Field-emission breakdown of a microgap and the field enhancement factor

Premises and result

A gas at pressure p fills a plane gap of width d at voltage V, with mean field E = V/d. Fields are magnitudes, e is the elementary charge and m the electron mass. The premises are these.

(a) Electrons multiply in the uniform field E with the Townsend coefficient α = Ap exp(−Bp/E), where A and B are constants. Every electron reaches the anode and every ion the cathode.

(b) The cathode carries protrusions with the tip field F = βE, where β > 1 is the field enhancement factor. Their height is taken as vanishingly small beside d, so the field in the gas remains E.

(c) Each arriving ion releases on average Y = K exp(−D₀/F) electrons by ion-enhanced field emission. K is a constant. The exponential is the WKB transmission through a triangular barrier whose height is the work function φ, with D₀ = 4√(2mφ³)/(3eħ).

(d) Breakdown is the threshold at which each electron leaving the cathode causes one more to leave.

The breakdown field then obeys

E = D/ln[K(exp(αd) − 1)], with D = D₀/β.  (1)

The equation is implicit, since α is evaluated at the same E. It has one positive solution if

K[exp(Apd) − 1] > 1,  (2)

and none otherwise. With L = D/E, x = αd, s = x/(1 − exp(−x)) and u = Bp/E, all taken at breakdown, the voltage V = Dd/L has the logarithmic slopes

∂ln V/∂ln d = 1 − s/(L + su) at fixed p,  (3)

∂ln V/∂ln d = L/(L + su) at fixed pd.  (4)

By (3), V is nearly linear in d when L ≫ s. By (4), V changes with d at fixed pd, so Paschen scaling is lost.

The setting

A crevice at an electrostatic chuck electrode is modelled as a plane gap with d = 5 μm, filled with helium at p = 3000 Pa and carrying 1000 V. The assumed gas parameters are A = 2 m⁻¹ Pa⁻¹ and B = 25 V m⁻¹ Pa⁻¹. The assumed cathode parameters are φ = 4.5 eV, β = 50 and K = 10⁷. All numbers below belong to this model. It has D₀ = 6.52 × 10¹⁰ V/m and Apd = 0.0300, and the left side of (2) is 3.05 × 10⁵, so a breakdown voltage exists.

A wrong attempt

The following argument is wrong, and so is its conclusion.

Line 1. One electron crossing the gap makes exp(αd) − 1 ions, so breakdown requires Y[exp(αd) − 1] = 1.

Line 2. The field at the cathode is V/d, so Y = K exp(−D₀/E).

Line 3. Taking logarithms gives the threshold E′ = D₀/L′, where L′ = ln[K(exp(α′d) − 1)] and α′ is α at E′. Primes mark the results of this attempt.

Line 4. Solving for the crevice gives L′ = 12.6, E′ = 5.16 × 10⁹ V/m and V′ = E′d = 25.8 kV. The crevice would therefore hold the applied 1000 V.

The symptom

The answer contains no β. It gives a sharp protrusion the same threshold as a flat cathode, although by (b) and (c) the yield depends on β exponentially.

Substitution confirms the fault. At the supposed threshold the tips carry βE′ = 2.58 × 10¹¹ V/m, and the exponent in (c) is D₀/(βE′) = L′/β. Since K(exp(α′d) − 1) = exp(L′), the number of successors to each electron is

Y[exp(α′d) − 1] = exp[L′(1 − 1/β)] = 2.37 × 10⁵.

At a threshold this number must be 1. The voltage V′ lies far beyond breakdown.

The faulty line

Line 2 is at fault. Electrons tunnel in the tip field βE, whereas line 2 puts the mean field into the barrier. The mended line reads

Y = K exp[−D₀/(βE)] = K exp(−D/E).

The factor β thus divides D₀. It enters neither α nor the relation V = Ed, which both involve the field in the gas.

The mended derivation

At a distance z outside a tip, the barrier stands φ − eFz above the energy of the tunnelling electron. The WKB exponent is the integral of (2/ħ)√(2m(φ − eFz)) from z = 0 to z = φ/(eF). It equals 4√(2mφ³)/(3eħF) = D₀/F, and F = βE turns it into D/E.

In the gas, one electron from the cathode has grown to exp(αz) electrons at the distance z. The number of ions made is the integral of α exp(αz) from 0 to d, which is M = exp(αd) − 1. These ions release

G = YM = K exp(−D/E)[exp(αd) − 1]  (5)

new electrons. Successive generations add up to 1 + G + G² + …, which is finite for G < 1 and diverges from G = 1 onward. Setting G = 1 gives exp(D/E) = KM, and its logarithm is (1). A positive field requires KM > 1.

Both exp(−D/E) and M increase strictly with E. As E runs from zero to infinity, α rises from 0 to Ap, and G rises from 0 to K[exp(Apd) − 1]. Hence G passes through 1 once if (2) holds and does not reach 1 otherwise.

For the slopes, write L = Dd/V, u = Bpd/V and x = Apd exp(−u). Then ln G = ln K − L + ln(exp(x) − 1), and the derivative of the last term with respect to ln x is s. Small changes δ at fixed p give

δln G = (L + su) δln V − (L + su − s) δln d.

At fixed pd, x depends on d through V alone, and

δln G = (L + su) δln V − L δln d.

Along the breakdown curve δln G = 0, which yields (3) and (4).

If Y is replaced by a constant yield γ, the condition becomes γ(exp(x) − 1) = 1. This contains V and the product pd and no separate d, which is Paschen scaling. The term Dd/V in the field-emission yield breaks that scaling. If both yields act, the condition [γ + K exp(−D/E)]M = 1 gives

E = D/ln[KM/(1 − γM)], for γM < 1.  (6)

For an assumed γ = 0.2, the crevice has γ[exp(Apd) − 1] = 0.00609. This is below 1, so the constant yield alone produces no breakdown at any voltage. Adding it through (6) lowers the threshold of (1) by 0.048 %. The results below use (1).

The size of the error

For the crevice D = 1.30 × 10⁹ V/m. Equation (1) gives L = 12.6, E = 1.03 × 10⁸ V/m and V = 516 V. The slopes (3) and (4) are 0.920 and 0.99994. At the applied 1000 V, equation (5) gives G = 448: the model crevice breaks down, contrary to line 4.

The breakdown voltage is plotted against the gap width d on logarithmic axes, from (1) and from the wrong attempt, at p = 3000 Pa and β = 50 with the other parameters unchanged. Both curves rise almost in proportion to d and stay a factor of nearly β apart. The wrong V′ lies above the applied 1000 V at every width shown, whereas by (1) gaps narrower than about 10 μm break down.

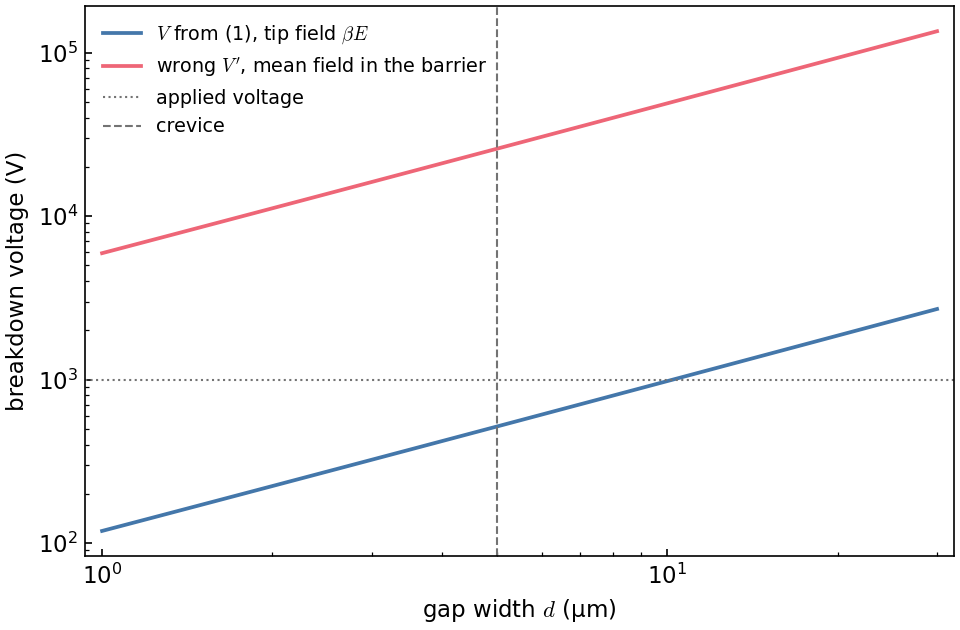

Dividing the two thresholds gives

V′/V = βL/L′ = 49.997.

The gain of line 2 is smaller than (5) at every field, so E′ > E. It follows that α′ > α and L′ > L, and the ratio lies between 1 and β. Here the omission overstates the breakdown voltage by almost the whole factor β. The same comparison for several gaps is:

d (μm) | p (Pa) | V from (1) (V) | wrong V′ (kV)
2 | 3000 | 223 | 11.1
5 | 3000 | 516 | 25.8
10 | 3000 | 978 | 48.9
10 | 1500 | 1033 | 51.6

The second and fourth rows have the same pd, so Paschen scaling would give them equal voltages. Their thresholds from (1) stand in the ratio 2.00.

The other form of the slip applies β to the whole gap, putting βE into α as well as into the yield. This is wrong because a field βE across the width d integrates to βV instead of V. The field βE then satisfies the equation of line 3, so βE = E′. If that field is multiplied by d, the wrong voltage V′ returns. If the voltage is taken as Ed = V′/β, it is too low by the fraction 1 − L/L′, here 0.0057 %. This fraction is small in the crevice because u = 7.26 × 10⁻⁴: the true α is already 0.9993 of its limit Ap, and a stronger field in the gas adds little to it.